QUESTION

A trench of width w = 100 nm cuts through a stack of 200 oxide/nitride pairs. Each oxide layer is 30 nm thick and each nitride layer 30 nm. Dilute HF enters at the mouth and recesses the oxide sideways from both trench walls. The stack is a model system with two assumed parameters: a surface rate constant k = 3 × 10⁻⁷ m/s and an HF diffusion coefficient D = 10⁻⁹ m²/s.

Let r be the recess rate at the bottom divided by that at the top, at early times. For each change below, made alone from the reference state, predict the sign and size of the response of r by reasoning, then calculate it.

(a) The trench is narrowed to 50 nm.
(b) The number of layer pairs is doubled, with the same layer thicknesses.
(c) The nitride layers are thinned to 20 nm, (i) at a fixed number of pairs, (ii) at a fixed total depth.
(d) The HF concentration at the mouth is doubled.
(e) The temperature is raised from 298 K to 318 K.
(f) The inert floor is replaced by an oxide floor.

SOLUTION

1. Model and reference value

Let z run from the mouth (z = 0) to the floor (z = H), and let c(z) be the HF concentration in the trench. The premises are:

- The oxide consumes HF at the rate k c per unit oxide area. The nitride and the floor are inert.
- The recess velocity is v = (Ω/ν) k c, where Ω is the molar volume of the oxide and ν the number of moles of HF consumed per mole of oxide. Both are constants.
- HF moves by diffusion alone, c is uniform across the width, and the profile is steady.
- "Early times" means that the recess is still so shallow that c at each oxide face equals c in the trench beside it.
- The bath holds the mouth at c(0) = c₀.

Oxide fills the fraction f of each wall. Per unit length of trench, a slice of height dz gains D w c″ dz by diffusion and loses 2 f k c dz at its two walls. The steady balance is

D w c″ = 2 f k c.

With P² = 2 f k H²/(D w), this reads c″ = (P/H)² c. The inert floor requires c′(H) = 0, and the mouth requires c(0) = c₀. The solution is

c(z) = c₀ cosh[P(1 − z/H)] / cosh P.

Since v is proportional to c,

r = v(H)/v(0) = 1/cosh P.   (1)

For the reference stack, H = 12 µm and f = 0.50. These give P² = 0.432, P = 0.657 and r = 0.817.

The fraction f replaces separate stripes by an average. This step can be tested by solving the layers one by one, with c″ = 2 k c/(D w) beside oxide, c″ = 0 beside nitride, and c and c′ continuous at each boundary. With an oxide layer next to the floor and a nitride layer at the mouth, the result is r = 0.8167, against 0.8171 from (1).

2. A rule for the size of a response

In parts (a) to (e), a change can act on r only through P². Let it multiply P² by a factor s, and let r′ be the new ratio. Write x = P² and L(x) = −ln r = ln cosh √x. Then

x dL/dx = S, with S = (P/2) tanh P.   (2)

Two properties of L bound the response:

- S grows with x, because P and tanh P both grow. The slope of L against ln x therefore rises, and L lies above its tangent in ln x: L(sx) > L(x) + S ln s.
- dL/dx = tanh P/(2P) falls with x, because tanh P is concave for P > 0 and starts at zero. L therefore lies below its tangent in x: L(sx) < L(x) + S(s − 1).

Together, for every positive s other than 1,

r exp[−S(s − 1)] < r′ < r s^(−S).   (3)

The reference state has S = 0.189. Thus the sign follows from whether s exceeds 1, and the size can be bracketed before the new hyperbolic cosine is evaluated.

The full result for r′ falls as s grows and stays between the two bounds of (3), closer to the lower one; all three curves meet at s = 1 and separate on either side. They are plotted against s, the factor multiplying P², with the reference values P = 0.657 and S = 0.189 held fixed in the expressions.

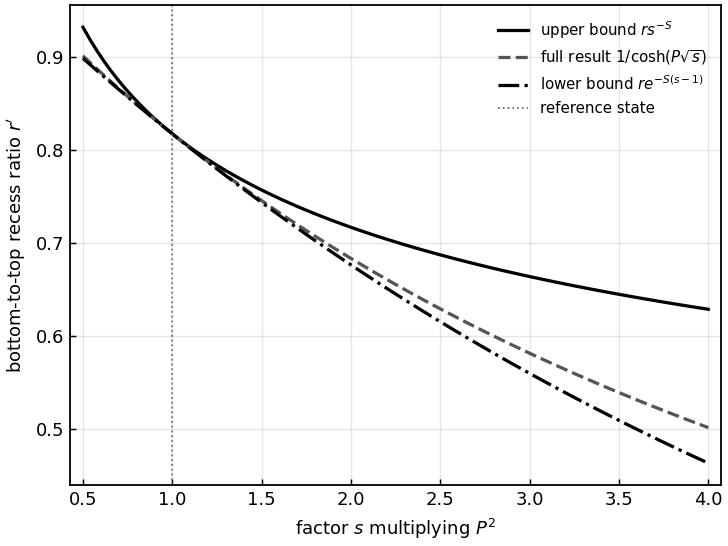

3. Responses

(a) Narrower trench

Reasoning. The oxide area per unit depth is unchanged, but HF must reach it through a smaller cross-section. The concentration falls more steeply, so r decreases. Since P² is proportional to 1/w, s = 2.0. Rule (3) places r′ between 0.676 and 0.717.

Calculation. P = 0.930 gives r′ = 0.683. The top rate is fixed by c₀ and does not change, so the whole response is a slower bottom: its rate drops by 16 %.

(b) Twice as many pairs

Reasoning. Doubling the depth acts twice. There is twice as much oxide to feed, and the path to the bottom is twice as long. Hence P² is multiplied by s = 4 and r decreases. Rule (3) places r′ between 0.463 and 0.628.

Calculation. P doubles, and cosh 2P = 2 cosh² P − 1. Therefore

r′ = r²/(2 − r²) = 0.501.

This relation contains neither k nor D. Within the model, a ratio measured on one stack predicts the ratio for a stack of twice the depth.

(c) Thinner nitride

Reasoning. In both cases f rises from 0.50 to 0.60. It is tempting to conclude that r must fall in both, but H also has to be followed. For N pairs with oxide thickness a and nitride thickness b, f = a/(a + b) and H = N(a + b), so that

P² = 2 k N² a(a + b)/(D w).   (4)

(i) At fixed N, the amount of oxide on each wall, N a, stays the same while the diffusion path shortens. By (4), P² falls by the factor s = 0.833, so r increases. Rule (3) places r′ between 0.8433 and 0.8458.

(ii) At fixed H, the path stays the same while more oxide lines it. Here P² is proportional to f, so s = 1.20 and r decreases. Rule (3) places r′ between 0.7867 and 0.7893.

Calculation. (i) The depth becomes 10 µm, and r′ = 0.8436. (ii) The same depth now holds 240 pairs, and r′ = 0.7870. The same thinning of the nitride therefore moves r in opposite directions, depending on what is held fixed.

(d) Doubled HF concentration

Reasoning. The diffusive supply and the consumption at the walls are both proportional to c. Doubling c₀ doubles the whole profile without changing its shape. With k and D held fixed, s = 1 and r does not respond.

Calculation. The factor c₀ cancels in c(H)/c(0), so r′ = 0.817, as before. The top and bottom rates both double. A given recess is reached in half the time, with the same ratio between bottom and top.

(e) Higher temperature

Let k and D follow Arrhenius laws with assumed activation energies of 40 kJ/mol for k and 18 kJ/mol for D. The reference values of k and D apply at 298 K, and c₀ is held fixed.

Reasoning. Heating speeds up both reaction and diffusion, and r responds to their quotient k/D. The reaction has the larger activation energy, so k/D rises and r decreases. The factor is

s = exp[(E_k − E_D)(1/T − 1/T′)/R] = 1.75,

where T and T′ are the old and new temperatures and R is the gas constant. Rule (3) places r′ between 0.709 and 0.735.

The bottom rate itself need not fall. It is proportional to k r, and k grows by the factor g = 2.76. By (3), the bottom rate is multiplied by more than g exp[−S(s − 1)] = 2.40, so it rises.

Calculation. P = 0.869 gives r′ = 0.713. The top rate is multiplied by 2.76 and the bottom rate by 2.41. Both ends etch faster, but the bottom gains less.

(f) Oxide floor

Reasoning. The floor becomes an additional sink at the far end, so r decreases. P² is unchanged, and rule (3) does not apply because the boundary condition has changed. The size follows from the extra flux k c(H) that must reach the floor. Carried over the full depth, this flux needs a concentration difference k c(H) H/D. Relative to c(H), that is kH/D = 0.36 %, which sets the scale of the response.

Calculation. Let the floor have the same k as the layers. The condition at z = H becomes −D c′(H) = k c(H), and the solution is

c(z) = c(H) { cosh[P(1 − z/H)] + (kH/(D P)) sinh[P(1 − z/H)] }.

Setting z = 0 gives

r′ = r/(1 + ε), with ε = (kH/D)(tanh P)/P.

Since tanh P < P, ε is smaller than kH/D, in agreement with the estimate. The result is r′ = 0.8145 instead of 0.8171, a decrease of 0.31 %.

4. Summary of answers

Reference: r = 0.8171
(a) Narrower trench: r falls to 0.6831
(b) Twice as many pairs: r falls to 0.5011
(c)(i) Thinner nitride, fixed number of pairs: r rises to 0.8436
(c)(ii) Thinner nitride, fixed depth: r falls to 0.7870
(d) Doubled HF concentration: r stays at 0.8171
(e) Higher temperature: r falls to 0.7133
(f) Oxide floor: r falls to 0.8145

These values belong to the model stack with its assumed k, D and activation energies. The signs in (a) to (d) and (f) follow from the premises for any positive k and D. The sign in (e) requires the activation energy of k to exceed that of D.